# The ionisation-potential theorem for the highest Kohn–Sham level

## Problem

An atom has a fixed point nucleus of charge $Z$ and $N\ge 2$ electrons. Let $E(M)$ be the ground-state energy with $M$ electrons, and let $I=E(N-1)-E(N)$ be the first ionisation energy. Show from premises P1–P4 below that the highest occupied Kohn–Sham level is

$$\varepsilon_H=-I=E(N)-E(N-1). \tag{1}$$

**(a)** Find the decay of a square-integrable solution of a radial equation whose coefficient tends to a positive constant.

**(b)** Find the tail of the Kohn–Sham density.

**(c)** Find the tail of the interacting density.

**(d)** Match the two tails and prove (1).

**(e)** Show what remains of (1) when P3 is dropped.

**(f)** With the further premise P5, find the tail of the exchange-correlation potential.

**(g)** Evaluate the results for a model Mg atom with $I=$ 7.65 eV.

## Conventions and premises

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so energies are in hartree ($E_h$) and lengths in bohr ($a_0$). The non-relativistic Hamiltonian of $M$ electrons is

$$H_M=\sum_{j=1}^{M}\left(-\frac12\nabla_j^2-\frac{Z}{r_j}\right)+\sum_{1\le i<j\le M}\frac{1}{|\mathbf r_i-\mathbf r_j|}. \tag{2}$$

An electron at rest at infinity therefore has zero energy. The energy $E(M)$ is the bottom of the spectrum of $H_M$ on antisymmetric functions. The symbol $x=(\mathbf r,\sigma)$ combines position and spin, and the many-electron wave functions are taken real.

**P1 (the atom).** $H_N$ has a normalised, non-degenerate ground state $\Psi$ with zero total spin and zero total orbital angular momentum.

Hold the first electron at $(\mathbf r,\sigma)$ and regard

$$F_\sigma(\mathbf r)=\sqrt N\,\Psi(\mathbf r\sigma,x_2,\dots,x_N)$$

as a function of the other $N-1$ electrons. Brackets $\langle\cdot|\cdot\rangle$ and norms $\|\cdot\|$ denote integration over the positions of these electrons and summation over their spins. The density is

$$n(r)=\sum_\sigma\|F_\sigma(\mathbf r)\|^2,\qquad 4\pi\int_0^\infty n\,r^2\,dr=N, \tag{3}$$

and it is spherical by P1. As part of P1, derivatives with respect to $\mathbf r$ may be taken inside the brackets, and the resulting functions are continuous for $r>0$.

**P2 (the ion).** $H_{N-1}$ has a ground level that is a spin doublet with zero orbital angular momentum, and $I>0$. Its normalised component with spin projection $-1/2$ is called $\Phi$. The density $\rho$ of $\Phi$ obeys $\rho(r)\le Ce^{-\gamma r}$ with positive constants $C$ and $\gamma$.

**P3 (the ground state of the ion keeps a share of the tail).** Define the Dyson orbital

$$f(r)=\langle\Phi|F_\uparrow(\mathbf r)\rangle. \tag{4}$$

It is spherical, because $\Psi$ and $\Phi$ are both unchanged by a rotation of all positions. The premise is that a constant $p_0>0$ exists with $f^2\ge p_0\,n$ for all sufficiently large $r$. The ratio $f^2/n$ is the probability that, given an electron at $\mathbf r$, this electron has spin up and the others are in the state $\Phi$.

**P4 (the Kohn–Sham system).** There is a local, spherical potential $v_s(r)$, continuous for $r>0$, whose non-interacting $N$-electron ground state has the density $n$. This state consists of closed shells. The additive constant of the potential is fixed by

$$\lim_{r\to\infty}v_s(r)=0, \tag{5}$$

where the existence of the limit is part of the premise, and all occupied levels are negative.

The Hartree potential $v_{\mathrm{Har}}$ and the exchange-correlation potential $v_{xc}$ are defined by

$$v_{\mathrm{Har}}(r)=\int\frac{n(r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad v_s=-\frac Zr+v_{\mathrm{Har}}+v_{xc}. \tag{6}$$

## Solution

### (a) A lemma on radial tails

**Lemma.** Let $u$ be a real solution, not identically zero, of

$$u''=q(r)\,u \tag{7}$$

at large $r$. Let $u$ be square-integrable at infinity, and let $q$ be continuous with $q\to\kappa^2$, $\kappa>0$. Then $u$ has no zeros at large $r$, and

$$\lim_{r\to\infty}\frac{u'}{u}=-\kappa,\qquad \lim_{r\to\infty}\frac{\ln|u|}{r}=-\kappa. \tag{8}$$

If in addition $q=\kappa^2-2Q/r+w(r)$ with a constant $Q$ and $w=O(r^{-2})$, then

$$u=A\,r^{\nu}e^{-\kappa r}\,[1+O(1/r)],\qquad \nu=\frac Q\kappa,\qquad A\ne0. \tag{9}$$

**Step 1: no zeros.** Take $r$ so large that $q>0$. The values $u$ and $u'$ cannot vanish at the same point, since the uniqueness theorem for (7) would then make $u$ vanish identically. Hence

$$(uu')'=u'^2+qu^2>0.$$

If $uu'\ge0$ at some point, then $uu'>0$ at all later points. The function $u^2$ would then increase, which contradicts square-integrability. Therefore $uu'<0$ throughout this region. So $u$ has no zeros there, and

$$y=-\frac{u'}{u}$$

is finite and positive. Differentiating $y$ and using (7) gives the Riccati equation

$$y'=-\frac{u''}{u}+\frac{u'^2}{u^2}=y^2-q. \tag{10}$$

**Step 2: the limit of $y$.** Fix $\eta$ with $0<\eta<\kappa$, and go far enough out that $\kappa-\eta/2<\sqrt q<\kappa+\eta/2$.

Suppose that $y\le\kappa-\eta$ at some point of this region. As long as $y$ stays positive, (10) gives

$$y'<(\kappa-\eta)^2-(\kappa-\eta/2)^2<0.$$

Then $y$ falls at least at a fixed rate and reaches zero at a finite radius, contrary to Step 1.

Suppose instead that $y\ge\kappa+\eta$ at some point. With $c=\kappa+\eta/2$, equation (10) gives $y'>y^2-c^2$. The comparison equation $Y'=Y^2-c^2$ has the solution $Y=c\coth[c(r_1-r)]$, and a finite $r_1$ can be chosen so that $Y=y$ at that point. Beyond it $y\ge Y$, and $Y$ diverges at $r_1$. This contradicts the finiteness of $y$.

Hence $|y-\kappa|<\eta$ far enough out. Since $\eta$ is arbitrary, $y\to\kappa$. Integrating $(\ln|u|)'=-y$ and dividing by $r$ gives the second limit in (8).

**Step 3: the power of $r$.** Write $y=\kappa-\nu/r+z$ with $\nu=Q/\kappa$. By Step 2, $z\to0$. The two sides of (10) are

$$y'=\frac{\nu}{r^2}+z',$$

$$y^2-q=\frac{\nu^2}{r^2}+2\left(\kappa-\frac\nu r\right)z+z^2-w,$$

where the terms in $1/r$ without a factor $z$ have cancelled because $\kappa\nu=Q$. Thus

$$z'=az+b,\qquad a=2\kappa-\frac{2\nu}{r}+z,\qquad b=\frac{\nu(\nu-1)}{r^2}-w.$$

At large $r$ we have $a\ge\kappa$ and $b=O(r^{-2})$. Multiply by the integrating factor $\exp(-\int a\,dr)$ and integrate from $r$ to infinity. The boundary term at infinity vanishes because $z$ is bounded, so

$$z(r)=-\int_r^\infty b(t)\exp\left[-\int_r^t a(t')\,dt'\right]dt.$$

It follows that $|z(r)|\le\kappa^{-1}\sup_{t\ge r}|b(t)|=O(r^{-2})$, so $z$ is integrable at infinity. Integration of $(\ln|u|)'=-\kappa+\nu/r-z$ now gives

$$\ln|u|=-\kappa r+\nu\ln r+\text{const}+O(1/r),$$

which is (9).

### (b) The tail of the Kohn–Sham density

The Kohn–Sham orbitals obey

$$\left(-\frac12\nabla^2+v_s\right)\varphi=\varepsilon\varphi.$$

Since $v_s$ is spherical, the orbitals of shell $i$ can be written $\varphi=r^{-1}u_i(r)\,Y_{l_im}$, with $\int_0^\infty u_i^2\,dr=1$. The radial equation has the form (7):

$$u_i''=q_iu_i,\qquad q_i=\frac{l_i(l_i+1)}{r^2}+2v_s(r)-2\varepsilon_i. \tag{11}$$

By (5), $q_i\to-2\varepsilon_i$, which is positive for every occupied shell by P4. The lemma applies and gives

$$\lim_{r\to\infty}\frac{\ln u_i^2}{r}=-2\kappa_i,\qquad \kappa_i=\sqrt{-2\varepsilon_i}. \tag{12}$$

A closed shell holds $g_i=2(2l_i+1)$ electrons. The addition theorem $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$ then gives the density, which by P4 equals $n$:

$$n(r)=\frac{1}{4\pi r^2}\sum_i g_i\,u_i(r)^2. \tag{13}$$

No $u_i$ vanishes at large $r$, so $n>0$ there.

The sum in (13) has a finite number $K$ of non-negative terms. It therefore lies between its largest term and $K$ times that term:

$$\max_i\,(g_iu_i^2)\le4\pi r^2n\le K\max_i\,(g_iu_i^2).$$

Take logarithms and divide by $r$. The contributions of $K$, of $g_i$ and of $4\pi r^2$ tend to zero. By (12), both bounds tend to the largest of the numbers $-2\kappa_i$. The smallest $\kappa_i$ belongs to the highest occupied level $\varepsilon_H$, so

$$\boxed{\lim_{r\to\infty}\frac{\ln n(r)}{r}=-2\kappa_H,\qquad \kappa_H=\sqrt{-2\varepsilon_H}.} \tag{14}$$

The argument includes the case in which several shells share the energy $\varepsilon_H$.

### (c) The tail of the interacting density

**Step 1: separate one electron.** Collect the terms of (2) that contain the first electron. With $H_{N-1}$ acting on electrons $2,\dots,N$,

$$H_N=-\frac12\nabla^2-\frac Zr+H_{N-1}+W,\qquad W=\sum_{j=2}^N\frac{1}{|\mathbf r-\mathbf r_j|}.$$

The Schrödinger equation $H_N\Psi=E(N)\Psi$ becomes

$$\left(-\frac12\nabla^2-\frac Zr+H_{N-1}+W\right)F_\sigma=E(N)\,F_\sigma. \tag{15}$$

**Step 2: project on the ground state of the ion.** Take the bracket of (15), for $\sigma=\,\uparrow$, with $\Phi$. The state $\Phi$ does not depend on $\mathbf r$, so the first two terms act directly on $f$. Since $H_{N-1}$ is self-adjoint,

$$\langle\Phi|H_{N-1}|F_\uparrow\rangle=E(N-1)\,f.$$

Moving this term to the right-hand side gives

$$\left(-\frac12\nabla^2-\frac Zr\right)f+\langle\Phi|W|F_\uparrow\rangle=[E(N)-E(N-1)]\,f=-If. \tag{16}$$

The difference of the two total energies thus takes the place of a one-electron eigenvalue.

**Step 3: split off the monopole of the repulsion.** Write

$$W=\frac{N-1}{r}+\Delta W,\qquad \Delta W=\sum_{j=2}^Nd(\mathbf r_j),\qquad d(\mathbf r')=\frac{1}{|\mathbf r-\mathbf r'|}-\frac1r.$$

Let $Q=Z-N+1$ be the net charge of the ion, and let $\delta(r)=\langle\Phi|\Delta W|F_\uparrow\rangle$. Equation (16) becomes

$$\left(-\frac12\nabla^2-\frac Qr\right)f+\delta=-If. \tag{17}$$

The term $\delta$ contains the coupling to all other states of the ion, bound and unbound.

**Step 4: bound the coupling.** The Cauchy–Schwarz inequality and (3) give

$$|\delta|\le\|\Delta W\,\Phi\|\,\|F_\uparrow\|\le\|\Delta W\,\Phi\|\,\sqrt n. \tag{18}$$

The same inequality, applied to the sum of $N-1$ terms, gives $(\Delta W)^2\le(N-1)\sum_jd(\mathbf r_j)^2$. The triangle inequality gives

$$|d(\mathbf r')|=\frac{\big|\,r-|\mathbf r-\mathbf r'|\,\big|}{r\,|\mathbf r-\mathbf r'|}\le\frac{r'}{r\,|\mathbf r-\mathbf r'|}.$$

The expectation value in $\Phi$ of a sum of one-electron functions is an integral over $\rho$. Therefore

$$\|\Delta W\,\Phi\|^2\le\frac{N-1}{r^2}\int\frac{\rho(r')\,r'^2}{|\mathbf r-\mathbf r'|^2}\,d^3r'. \tag{19}$$

Divide the integral at $r'=r/2$.

- For $r'\le r/2$ we have $|\mathbf r-\mathbf r'|\ge r/2$. This part is at most $4r^{-2}\int\rho\,r'^2\,d^3r'$, and the last integral is finite by P2.
- For $r'>r/2$, P2 gives $\rho\,r'^2\le C'e^{-\gamma r/4}e^{-\gamma r'/4}$ with a constant $C'$. The integral of $e^{-\gamma r'/4}/|\mathbf r-\mathbf r'|^2$ is bounded independently of $\mathbf r$: the unit ball around $\mathbf r$ contributes at most $4\pi$, and the rest at most $\int e^{-\gamma r'/4}d^3r'$. This part is therefore $O(e^{-\gamma r/4})$.

The right-hand side of (19) is thus $O(r^{-4})$, and $\|\Delta W\,\Phi\|\le B/r^2$ at large $r$ for some constant $B$.

Now use P3. Since $n>0$ at large $r$ by part (b), P3 shows that $f$ has no zeros there and that $\sqrt n\le|f|/\sqrt{p_0}$. With (18),

$$\left|\frac{\delta}{f}\right|\le\frac{B}{\sqrt{p_0}\;r^2}. \tag{20}$$

**Step 5: apply the lemma.** Put $u=rf$, so that $\nabla^2f=u''/r$. Multiplying (17) by $-2r$ and rearranging gives

$$u''=\left(2I-\frac{2Q}{r}+\frac{2\delta}{f}\right)u. \tag{21}$$

By the Cauchy–Schwarz inequality applied to (4), $f^2\le\|F_\uparrow\|^2\le n$. Hence $\int u^2\,dr\le N/4\pi$ by (3), and $u$ is square-integrable. By (20), the last term in the parentheses of (21) is $O(r^{-2})$. By P2, $2I>0$. All conditions for (9) are met, and

$$f=A\,r^{\nu-1}e^{-\kappa r}\,[1+O(1/r)],\qquad \kappa=\sqrt{2I},\qquad \nu=\frac{Z-N+1}{\kappa}. \tag{22}$$

From here on $\kappa$ and $\nu$ have these values.

**Step 6: return to the density.** The inequality $f^2\le n$ and P3 enclose the density at large $r$:

$$f^2\le n\le\frac{f^2}{p_0}.$$

By (22) there are then positive constants $C_1$ and $C_2$ such that, at large $r$,

$$C_1\le\frac{n(r)}{r^{2\nu-2}e^{-2\kappa r}}\le C_2. \tag{23}$$

Take logarithms and divide by $r$. The constants and the power of $r$ drop out in the limit, leaving

$$\boxed{\lim_{r\to\infty}\frac{\ln n(r)}{r}=-2\sqrt{2I}.} \tag{24}$$

### (d) Matching the tails

By P4 the Kohn–Sham density and the interacting density are the same function. Equations (14) and (24) are therefore two evaluations of one limit:

$$-2\sqrt{-2\varepsilon_H}=-2\sqrt{2I}.$$

Dividing by $-2$ and squaring gives $-2\varepsilon_H=2I$. With the definition of $I$,

$$\boxed{\varepsilon_H=-I=E(N)-E(N-1).}$$

This is (1). It holds for the Hamiltonian (2) under P1–P4. Three consequences follow.

**The density determines $I$.** Solving (24) for the ionisation energy gives

$$I=\frac18\left[\lim_{r\to\infty}\frac{\ln n(r)}{r}\right]^2. \tag{25}$$

The density of the $N$-electron ground state thus fixes the energy difference between the atom and its ion.

**The role of the energy zero.** Add a constant $v_\infty$ to $v_s$. The orbitals and the density are unchanged, and every level moves by $v_\infty$. The coefficient in (11) now tends to $2(v_\infty-\varepsilon_i)$, with $\varepsilon_i$ the shifted level. The same matching then gives

$$\varepsilon_H-v_s(\infty)=-I. \tag{26}$$

In an inversion, which constructs $v_s$ from a given $n$, the conditions $v_s(\infty)=0$ and $\varepsilon_H=-I$ are therefore equivalent ways of fixing the additive constant.

**The lower levels.** Shells below $\varepsilon_H$ do not enter the limit (14). For them the matching yields the inequality $\varepsilon_i<-I$.

### (e) The bound that remains without P3

Keep P1, P2 and P4. Take the bracket of (15) with $F_\sigma$ and sum over $\sigma$:

$$\frac12\sum_\sigma\langle F_\sigma|\nabla^2F_\sigma\rangle=\sum_\sigma\langle F_\sigma|H_{N-1}+W|F_\sigma\rangle-\left[\frac Zr+E(N)\right]n.$$

Each $F_\sigma$ is antisymmetric in electrons $2,\dots,N$. The variational principle therefore gives $\langle F_\sigma|H_{N-1}|F_\sigma\rangle\ge E(N-1)\|F_\sigma\|^2$. Also $W\ge0$. Hence

$$\sum_\sigma\langle F_\sigma|\nabla^2F_\sigma\rangle\ge2\left(I-\frac Zr\right)n. \tag{27}$$

To express the left-hand side through the density, differentiate (3) once and then again:

$$\sqrt n\,\nabla\sqrt n=\sum_\sigma\langle F_\sigma|\nabla F_\sigma\rangle,$$

$$\sqrt n\,\nabla^2\sqrt n+|\nabla\sqrt n|^2=\sum_\sigma\langle F_\sigma|\nabla^2F_\sigma\rangle+\sum_\sigma\|\nabla F_\sigma\|^2.$$

The first line and the Cauchy–Schwarz inequality give $|\nabla\sqrt n|^2\le\sum_\sigma\|\nabla F_\sigma\|^2$. The second line then shows that $\sqrt n\,\nabla^2\sqrt n$ is at least as large as the left-hand side of (27). For $\chi=r\sqrt n$, which is positive at large $r$ and square-integrable, this means

$$\frac{\chi''}{\chi}\ge\kappa^2-\frac{2Z}{r}. \tag{28}$$

Step 1 of the lemma uses the positivity of $q$, and the first half of its Step 2 uses the lower bound on $q$. By (28), both apply with $q=\chi''/\chi$. For every $\eta$ with $0<\eta<\kappa$ we therefore have $-\chi'/\chi>\kappa-\eta$ far enough out, so

$$\limsup_{r\to\infty}\frac{\ln n}{r}\le-2\kappa.$$

Equation (14) was derived without P3. Comparing with it gives $\kappa_H\ge\kappa$, that is

$$\varepsilon_H\le-I. \tag{29}$$

Thus P1, P2 and P4 exclude a density that decays with a smaller exponent than $2\sqrt{2I}$. Adding P3 excludes a larger exponent and turns (29) into the equality (1).

### (f) The tail of the exchange-correlation potential

Restore P3 and add one premise.

**P5.** At large $r$, $v_s=-Q_s/r+O(r^{-2})$ with some constant $Q_s$.

The coefficient in (11) is now $q_i=\kappa_i^2-2Q_s/r+O(r^{-2})$, the centrifugal term being part of the remainder. By (9), $u_i$ is asymptotically proportional to $r^{Q_s/\kappa_i}e^{-\kappa_ir}$. In (13), the ratio of a lower shell to a highest shell tends to zero exponentially. Since $\kappa_H=\kappa$ by part (d),

$$\frac{n(r)}{r^{2Q_s/\kappa-2}\,e^{-2\kappa r}}\to\text{a positive constant}. \tag{30}$$

Dividing (23) by (30) shows that $r^{2(Q_s-Q)/\kappa}$ stays between two positive constants as $r\to\infty$. Its exponent must therefore vanish:

$$Q_s=Q=Z-N+1. \tag{31}$$

For a spherical density, Newton's shell theorem gives

$$v_{\mathrm{Har}}=\frac{4\pi}{r}\int_0^rn\,t^2\,dt+4\pi\int_r^\infty n\,t\,dt=\frac Nr-4\pi\int_r^\infty n\,t^2\left(\frac1r-\frac1t\right)dt.$$

The last integral decays exponentially by (23). Solving (6) for $v_{xc}$ and inserting (31) yields

$$v_{xc}=\frac{-(Z-N+1)+Z-N}{r}+O(r^{-2})=-\frac1r+O(r^{-2}). \tag{32}$$

The exponent of the density tail thus fixes the highest level, and under P5 its power of $r$ fixes the Coulomb tail of $v_{xc}$.

### (g) Numerical illustration: a model Mg atom

Take $Z=$ 12 and $N=$ 12, with $I=$ 7.65 eV as the datum of the exercise. The model atom is assumed to satisfy P1–P5 and to have a single s shell as its highest occupied shell. The numbers below are those of this model. The units are $E_h=$ 27.211 eV and $a_0=$ 0.5292 Å.

**Level and tail.** The ion has charge $Q=1$. Equations (1), (22) and (23) give:

| Quantity | Formula | Value |
|---|---|---|
| Ionisation energy | $I$ | 0.2811 $E_h$ |
| Highest Kohn–Sham level | $\varepsilon_H=-I$ | −7.65 eV |
| Decay constant of the orbital | $\kappa=\sqrt{2I}$ | 0.750 $a_0^{-1}$ |
| Decay constant of the density | $2\kappa$ | 1.50 $a_0^{-1}$ |
| Decay length of the density | $1/(2\kappa)$ | 0.353 Å |
| Power of $r$ in the radial function | $\nu=1/\kappa$ | 1.33 |
| Power of $r$ in the density | $2\nu-2$ | 0.667 |

**Recovering the level by inversion.** Define a model tail by the leading form in (30), with $Q_s=1$:

$$n_t(r)\propto r^{2\nu-2}e^{-2\kappa r}.$$

Assign it to the highest s shell. By (13) the radial function is $u_t\propto r\sqrt{n_t}\propto r^\nu e^{-\kappa r}$. Equation (11) with $l=0$ can be solved for the potential $v_t$ that produces this function:

$$v_t(r)-\varepsilon_H=\frac{u_t''}{2u_t}=\frac{\kappa^2}{2}-\frac{\kappa\nu}{r}+\frac{\nu(\nu-1)}{2r^2}.$$

The condition $v_t(\infty)=0$ requires $\varepsilon_H=-\kappa^2/2=-I$. Since $\kappa\nu=1$, the potential is

$$v_t(r)=-\frac1r+\frac{\nu(\nu-1)}{2r^2},$$

which has the form P5 with the charge (31).

The logarithmic slope of the same tail gives a finite-radius counterpart of (25):

$$I_{\mathrm{sl}}(r)=\frac18\left(\frac{d\ln n_t}{dr}\right)^2=\frac12\left(\kappa-\frac{\nu-1}{r}\right)^2.$$

At four radii these expressions have the following values.

| $r/a_0$ | $I_{\mathrm{sl}}$ (eV) | $u_t''/(2u_t)$ (eV) | $v_t$ (eV) |
|---|---|---|---|
| 10 | 6.98 | 4.99 | -2.66 |
| 20 | 7.31 | 6.30 | -1.35 |
| 40 | 7.48 | 6.97 | -0.68 |
| 80 | 7.57 | 7.31 | -0.34 |

The second and third columns both rise towards $I$ from below, and by their formulas both have the limit $I$. At every radius the fourth column minus the third is the same number, the highest Kohn–Sham level of the model Mg atom:

$\varepsilon_H=E(N)-E(N-1)=$ **−7.65 eV** $=$ −0.281 $E_h$.

Both curves in the figure climb from below towards the same line, $I=-\varepsilon_H=$ 7.65 eV. They show $I_{\mathrm{sl}}$ and $u_t''/(2u_t)$ for the model tail against $r$ on a logarithmic axis, at fixed $\kappa=$ 0.750 $a_0^{-1}$ and $\nu=$ 1.33. The gaps to the line close only slowly: to leading order in atomic units they are $\kappa(\nu-1)/r$ for $I_{\mathrm{sl}}$ and $1/r$ for the lower curve, whose gap is exactly $-v_t$.

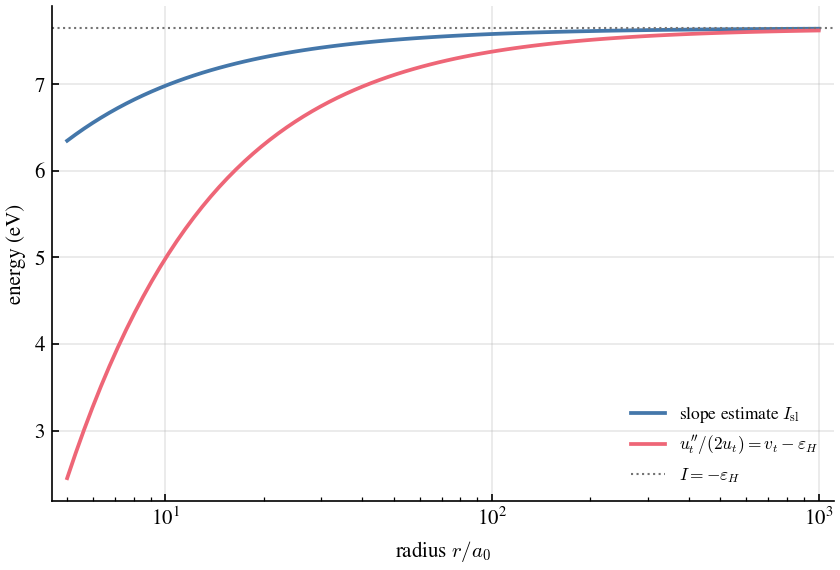

